ZERO-BIAS DETECTIVITY FROM THE RESISTANCE–AREA PRODUCT

Statement

A photodiode held at zero bias and limited by the thermal noise of its own resistance has the specific detectivity

D* = (qηλ/(hc)) √(R₀A/(4kT)).   (1)

If its dark current density follows the ideal law J = J₀[exp(qV/(kT)) − 1], then

R₀A = kT/(qJ₀),   (2)

D* = (ηλ/(2hc)) √(q/J₀).   (3)

Here q > 0 is the elementary charge, η the quantum efficiency (collected electrons per incident photon), λ the vacuum wavelength, A the pixel area, R₀ = dV/dI at V = 0 and J₀ the saturation current density. D* is √(AΔf) divided by the noise-equivalent power NEP, the optical power whose signal current equals the rms noise current in the bandwidth Δf.

For a thick n-type absorber with donor concentration N, hole diffusion coefficient D and hole lifetime τ,

J₀ = q (nᵢ²/N) √(D/τ),  nᵢ² = C T³ exp(−E_g/(kT)).   (4)

Premises: the noise of the signal light, of the background and of the readout is left out. The absorber is non-degenerate, fully ionised and in low injection. Electron injection into the p side, generation in the depletion layer and perimeter currents are left out. C, E_g, D, τ and η do not depend on temperature or doping.

Question

A model photodiode stands for a lattice-matched InGaAs pixel on a silicon readout. It is at 280 K, is square with a side of 20 µm, and receives light of 1550 nm. Its assumed parameters are η = 0.8, E_g = 0.75 eV and, at this temperature, J₀ = 2 × 10⁻⁹ A/cm². Equations (2) and (1) give R₀A = 1.21 × 10⁷ Ω cm² and D* = 2.79 × 10¹³ cm Hz^½/W.

In which direction, and by what factor, does D* respond to each of these changes, made one at a time from this reference state?

(a) The diode is cooled to 260 K.
(b) The donor concentration is doubled.
(c) The side of the pixel is halved.
(d) The wavelength is shortened to 1300 nm at equal η.
(e) An ohmic leakage path with R_sA equal to one third of R₀A is connected across the diode, at the diode's temperature.

Answers

(a) Cooling

Reasoning. Temperature does not stand openly in (3): the factor kT in the thermal noise cancels the factor kT in R₀A. The response therefore comes through J₀. Both T³ and exp(−E_g/(kT)) fall on cooling, so J₀ falls and D* rises. Since D* varies as J₀^(−½), its relative gain per kelvin of cooling is

s(T) = −d(ln D*)/dT = [3 + E_g/(kT)]/(2T).   (5)

At the reference temperature s = 0.0609 K⁻¹. Held constant over the whole step, this slope predicts a factor of 3.38. Because s grows as T falls, the full factor must be larger.

Calculation. With T₁ and T₂ for the initial and final temperatures, (3) and (4) give

D*(T₂)/D*(T₁) = (T₁/T₂)^(3/2) exp[(E_g/(2k))(1/T₂ − 1/T₁)] = 3.69.

The detectivity becomes 1.03 × 10¹⁴ cm Hz^½/W. The same factor follows from (1) in two parts: √(R₀A) rises by a factor of 3.56, and the explicit 1/√T contributes a further 1.038.

How far can the diode be cooled before the constant-slope estimate fails? The plot shows the full factor and the estimate against the final temperature T₂, with T₁ = 280 K and E_g = 0.75 eV held fixed. The two agree closely near T₁; at 260 K the estimate is 8.6% too low, and at the cold end of the plot it gives less than half the full factor.

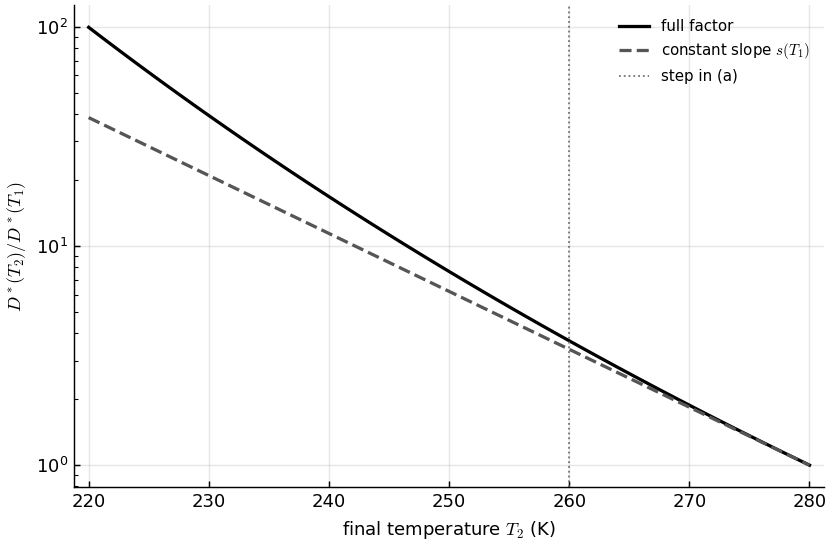

(b) Doubled doping

Reasoning. At fixed nᵢ², twice the donors leave half the equilibrium holes. The saturation current halves, R₀A doubles, and D* rises by √2.

Calculation. J₀ becomes 1.00 × 10⁻⁹ A/cm² and D* becomes 3.95 × 10¹³ cm Hz^½/W, a factor of 1.41.

(c) Smaller pixel

Reasoning. A quarter of the area means four times the resistance, while the product R₀A stays the same. D* does not respond. The noise current, which varies as 1/√R₀, halves. The responsivity is unchanged, so the NEP halves as well.

Calculation. For Δf = 1 Hz the NEP goes from 7.16 × 10⁻¹⁷ W to 3.58 × 10⁻¹⁷ W. Dividing each into its own √(AΔf) returns the same D*, 2.79 × 10¹³ cm Hz^½/W.

(d) Shorter wavelength

Reasoning. Each photon carries more energy, so one watt brings fewer photons and, at equal η, fewer electrons. The dark noise does not change. D* falls in proportion to λ.

Calculation. The responsivity qηλ/(hc) goes from 1.00 A/W to 0.839 A/W. The factor is 0.839, and D* becomes 2.34 × 10¹³ cm Hz^½/W.

(e) Ohmic leakage

Reasoning. The leakage path adds three times the diode's conductance, so the total conductance is four times the original. The noise current grows as the square root of conductance and doubles. The readout holds the voltage at zero, so no signal current is lost in the leakage path. D* halves. Equation (3) no longer applies, because the total current does not follow the ideal law; (1) still applies with the total resistance–area product.

Calculation.

(RA)_total = 1/[1/(R₀A) + 1/(R_sA)] = 3.02 × 10⁶ Ω cm².

Equation (1) then gives D* = 1.40 × 10¹³ cm Hz^½/W, a factor of 0.500.

Proof

Detectivity. At zero bias in the dark the diode is in thermal equilibrium. For frequencies f with hf ≪ kT, and low enough that the diode's conductance has its static value 1/R₀, the Johnson–Nyquist theorem gives the mean square noise current 4kTΔf/R₀. An optical power P brings Pλ/(hc) photons per second and hence the signal current qηλP/(hc). Setting this equal to the rms noise current gives

NEP = (hc/(qηλ)) √(4kTΔf/R₀).

Dividing √(AΔf) by this power cancels Δf and gives (1).

Resistance–area product. The slope of the ideal law is

dJ/dV = (qJ₀/(kT)) exp(qV/(kT)).

At V = 0 it equals qJ₀/(kT). Its reciprocal is R₀A, which proves (2). Inserting (2) in (1) gives R₀A/(4kT) = 1/(4qJ₀), and (3) follows.

Saturation current. Let x be the distance from the junction edge into the absorber and p(x) the excess hole concentration. In the steady dark state

D d²p/dx² = p/τ,  p(0) = (nᵢ²/N)[exp(qV/(kT)) − 1],

and p vanishes far from the junction. The solution is p(x) = p(0) exp(−x/√(Dτ)). The diffusion current density at the edge is

J = −qD dp/dx at x = 0 = q (nᵢ²/N) √(D/τ) [exp(qV/(kT)) − 1].

Comparison with the ideal law gives J₀ in (4). The stated nᵢ² follows from parabolic bands, whose effective densities of states each vary as T^(3/2).

Temperature slope. From (3), ln D* = constant − ½ ln J₀. From (4), ln J₀ = constant + 3 ln T − E_g/(kT). Differentiation gives (5), which can be written s = 3/(2T) + E_g/(2kT²). Both terms grow as T falls, so the constant-slope estimate in (a) lies below the full factor.

Leakage. The total current density is J + V/(R_sA). Its slope at V = 0 is 1/(R₀A) + 1/(R_sA), the sum used in (e). Both elements are at temperature T, so the Johnson–Nyquist theorem applies to their total conductance.